\section*{Appendix: Condensation of photons between curved mirrors}

\subsection*{Problem}

Two spherical dielectric mirrors, each with radius of curvature $R=$ 1 m, face each other at an effective separation $D_0=$ 1500 nm on the axis. The medium between them is at $T=$ 300 K. It has an assumed refractive index $n=$ 1.4, independent of frequency and temperature, and the photons occupy the assumed longitudinal order $q=$ 7, with $q$ half waves between the mirrors.

The photons form an ideal gas in thermal equilibrium with the medium. Pumping balances losses and fixes their mean number, so a chemical potential $\mu$ describes the gas. Both polarizations are counted and have equal energies.

\begin{enumerate}
\item[(a)] Find the effective photon mass $m$ and the trap frequency $\Omega$.
\item[(b)] Find the critical photon number $N_c$, and compare it with a sum over discrete levels.
\item[(c)] For $N=$ 200000 photons, find the critical temperature $T_c$ and the condensate fraction.
\item[(d)] The mirrors are replaced by flat ones of infinite area, with the same $D_0$, $n$, $q$ and $T$, and the gas has an areal density $\rho=$ 5 × 10¹² m$^{-2}$. Show that it does not condense, and find the occupation of the lowest mode.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Mass and trap.}
At a distance $r\ll R$ from the axis the mirror separation is
\begin{equation}
D(r)=D_0-2\left(R-\sqrt{R^2-r^2}\right)\simeq D_0-\frac{r^2}{R}.
\end{equation}
The longitudinal wave number follows the local separation, $k_z(r)=q\pi/D(r)$. With transverse wave number $k\ll k_z$ and $r^2\ll RD_0$, the photon energy to first order in $k^2$ and $r^2$ is
\begin{equation}
E=\frac{\hbar c}{n}\sqrt{k_z^2+k^2}
\simeq\frac{\hbar c}{n}\left[\frac{q\pi}{D_0}\left(1+\frac{r^2}{RD_0}\right)+\frac{D_0k^2}{2q\pi}\right].
\end{equation}
Define the cutoff frequency $\omega_c=q\pi c/(nD_0)$. Then
\begin{equation}
E=m\left(\frac{c}{n}\right)^2+\frac{\hbar^2k^2}{2m}+\frac{1}{2}m\Omega^2r^2,
\qquad
m=\frac{\hbar\omega_c n^2}{c^2},
\qquad
\Omega=\frac{c}{n}\sqrt{\frac{2}{D_0R}} .
\end{equation}
The data give $\hbar\omega_c=$ 2.07 eV and $m=$ 7.22 × 10⁻³⁶ kg. The trap frequency is
\begin{equation}
\Omega=\left(0.2141\ \mathrm{mm\,ps^{-1}}\right)\left(1.155\ \mathrm{mm^{-1}}\right)=0.2473\ \mathrm{ps^{-1}},
\end{equation}
so that $\hbar\Omega=$ 0.1628 meV.

An energy $k_BT$ in the potential or in the kinetic term corresponds to $r^2/(RD_0)$ or $k^2/(2k_z^2)$ equal to $k_BT/\hbar\omega_c=$ 0.0125, which is small, as the expansion requires.

\paragraph{(b) Critical number.}
The transverse motion is that of a two-dimensional harmonic oscillator. Its levels are
\begin{equation}
E_u=\hbar\omega_c+\hbar\Omega(u+1),\qquad u=0,1,2,\ldots,
\end{equation}
with degeneracy $2(u+1)$, where the factor 2 counts polarizations. Let $x=\hbar\Omega/k_BT$ and $\delta=(E_0-\mu)/k_BT>0$. The Bose--Einstein distribution gives
\begin{equation}
N=N_0+\sum_{u=1}^{\infty}\frac{2(u+1)}{e^{ux+\delta}-1},
\qquad N_0=\frac{2}{e^{\delta}-1}.
\end{equation}
The excited levels therefore hold fewer photons than
\begin{equation}
S(x)=\sum_{u=1}^{\infty}\frac{2(u+1)}{e^{ux}-1}.
\end{equation}
In $x^2S(x)$ the part with $u$ is a Riemann sum of step $x$ in the variable $t=ux$. For the remaining part, $e^t-1\ge t\,e^{t/2}$ gives
\begin{equation}
2x^2\sum_{u=1}^{\infty}\frac{1}{e^{ux}-1}\le-2x\ln\left(1-e^{-x/2}\right),
\end{equation}
which vanishes as $x\to0$. Hence
\begin{equation}
\lim_{x\to0}x^2S(x)=2\int_0^\infty\frac{t\,dt}{e^t-1}=\frac{\pi^2}{3},
\qquad
N_c=\frac{\pi^2}{3}\left(\frac{k_BT}{\hbar\Omega}\right)^2 .
\end{equation}
Here
\begin{equation}
\frac{k_BT}{\hbar\Omega}=\frac{25.85\ \mathrm{meV}}{0.1628\ \mathrm{meV}}=158.8,
\end{equation}
and therefore $N_c=$ 8.30 × 10⁴.

For comparison, the terms of $S(x)$ from $u=1$ to $u=$ 2000 add up to 8.46 × 10⁴. The terms decrease with $u$, so the omitted ones add less than the integral of the summand from the last included $u$ to infinity, which is 2.3. The discrete levels thus raise the capacity of the excited states by 2.0 per cent over $N_c$.

\paragraph{(c) Critical temperature and condensate.}
Take the limit $x\to0$ at fixed $Nx^2$. If $N>N_c$, the excited levels cannot hold all photons, and $N_0$ grows in proportion to $N$. Then $\delta=\ln(1+2/N_0)$ is of order $x^2$, and $\delta/x\to0$. Since $ux<ux+\delta\le u(x+\delta)$ for $u\ge1$, the number of excited photons lies between $S(x+\delta)$ and $S(x)$. Both approach $N_c$ in ratio, so $N_0/N\to1-N_c/N$. If $N<N_c$, a nonzero limit of $N_0/N$ would by the same argument put $N_c>N$ photons in the excited levels, a contradiction; hence $N_0/N\to0$.

Setting $N_c(T_c)=N$ at fixed $\Omega$ gives
\begin{equation}
T_c=\frac{\hbar\Omega}{k_B}\sqrt{\frac{3N}{\pi^2}},
\qquad
\frac{N_0}{N}=1-\left(\frac{T}{T_c}\right)^2\quad(T<T_c).
\end{equation}
With the data,
\begin{equation}
T_c=\left(1.889\ \mathrm{K}\right)\times 246.6=465.7\ \mathrm{K},
\end{equation}
\begin{equation}
\frac{N_0}{N}=1-\left(\frac{300\ \mathrm{K}}{465.7\ \mathrm{K}}\right)^2=0.585.
\end{equation}
At the finite $x$ of this cavity, $N_0>N-S(x)$. The sum in part (b), with the bound on its omitted terms, then gives a lower bound on the condensate fraction, which to three figures is 0.577.

The condensate fraction falls ever more steeply with temperature until it vanishes at $T_c$, which is higher for a larger photon number; at the marked 300 K the smallest of the three numbers gives no condensate. The curves show $N_0/N$ in the limit $x\to0$ at fixed $Nx^2$, for $N=$ 50000, 100000 and 200000, with the trap frequency held at $\Omega=$ 0.2473 ps$^{-1}$.

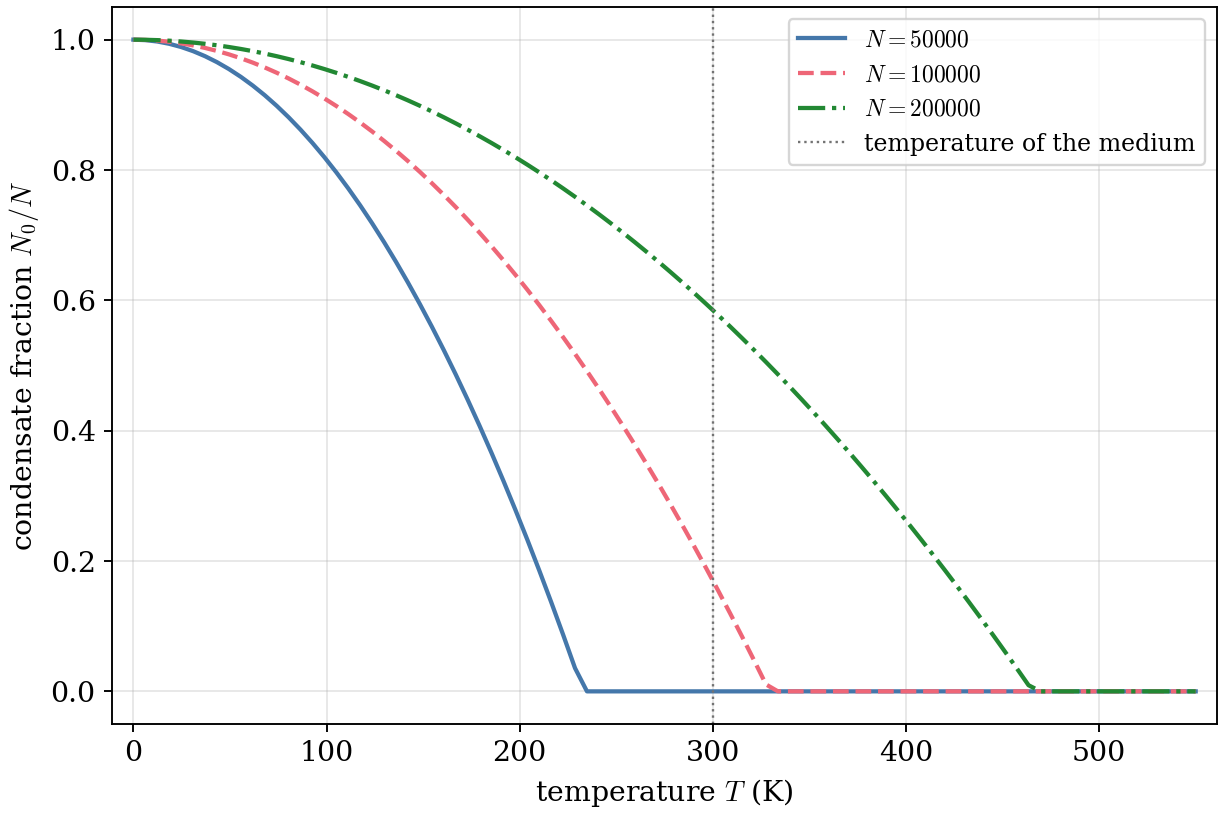

\paragraph{(d) Flat mirrors.}
For $R\to\infty$ the trap vanishes and the lowest energy is $\hbar\omega_c$. Let $\delta_{\mathrm f}=(\hbar\omega_c-\mu)/k_BT$. With two polarizations and $\varepsilon=\hbar^2k^2/(2mk_BT)$,
\begin{equation}
\rho=2\int\frac{d^2k}{(2\pi)^2}\,\frac{1}{e^{\varepsilon+\delta_{\mathrm f}}-1}
=\frac{mk_BT}{\pi\hbar^2}\int_0^\infty\frac{d\varepsilon}{e^{\varepsilon+\delta_{\mathrm f}}-1}
=-\frac{mk_BT}{\pi\hbar^2}\ln\left(1-e^{-\delta_{\mathrm f}}\right).
\end{equation}
The right-hand side grows without bound as $\delta_{\mathrm f}\to0$. Every finite density at $T>0$ is therefore reached at a positive
\begin{equation}
\delta_{\mathrm f}=-\ln\left[1-\exp\left(-\frac{\pi\hbar^2\rho}{mk_BT}\right)\right].
\end{equation}
The occupation of the lowest mode, $1/(e^{\delta_{\mathrm f}}-1)$ per polarization, stays finite, and its share of the photons tends to zero as the area tends to infinity. There is no condensation.

For the given density, $mk_BT/(\pi\hbar^2)=$ 8.56 × 10¹¹ m$^{-2}$ and the exponent has magnitude 5.84. This gives $\delta_{\mathrm f}=$ 0.00291 and an occupation of 343 photons per polarization in the lowest mode, in the limit of infinite area.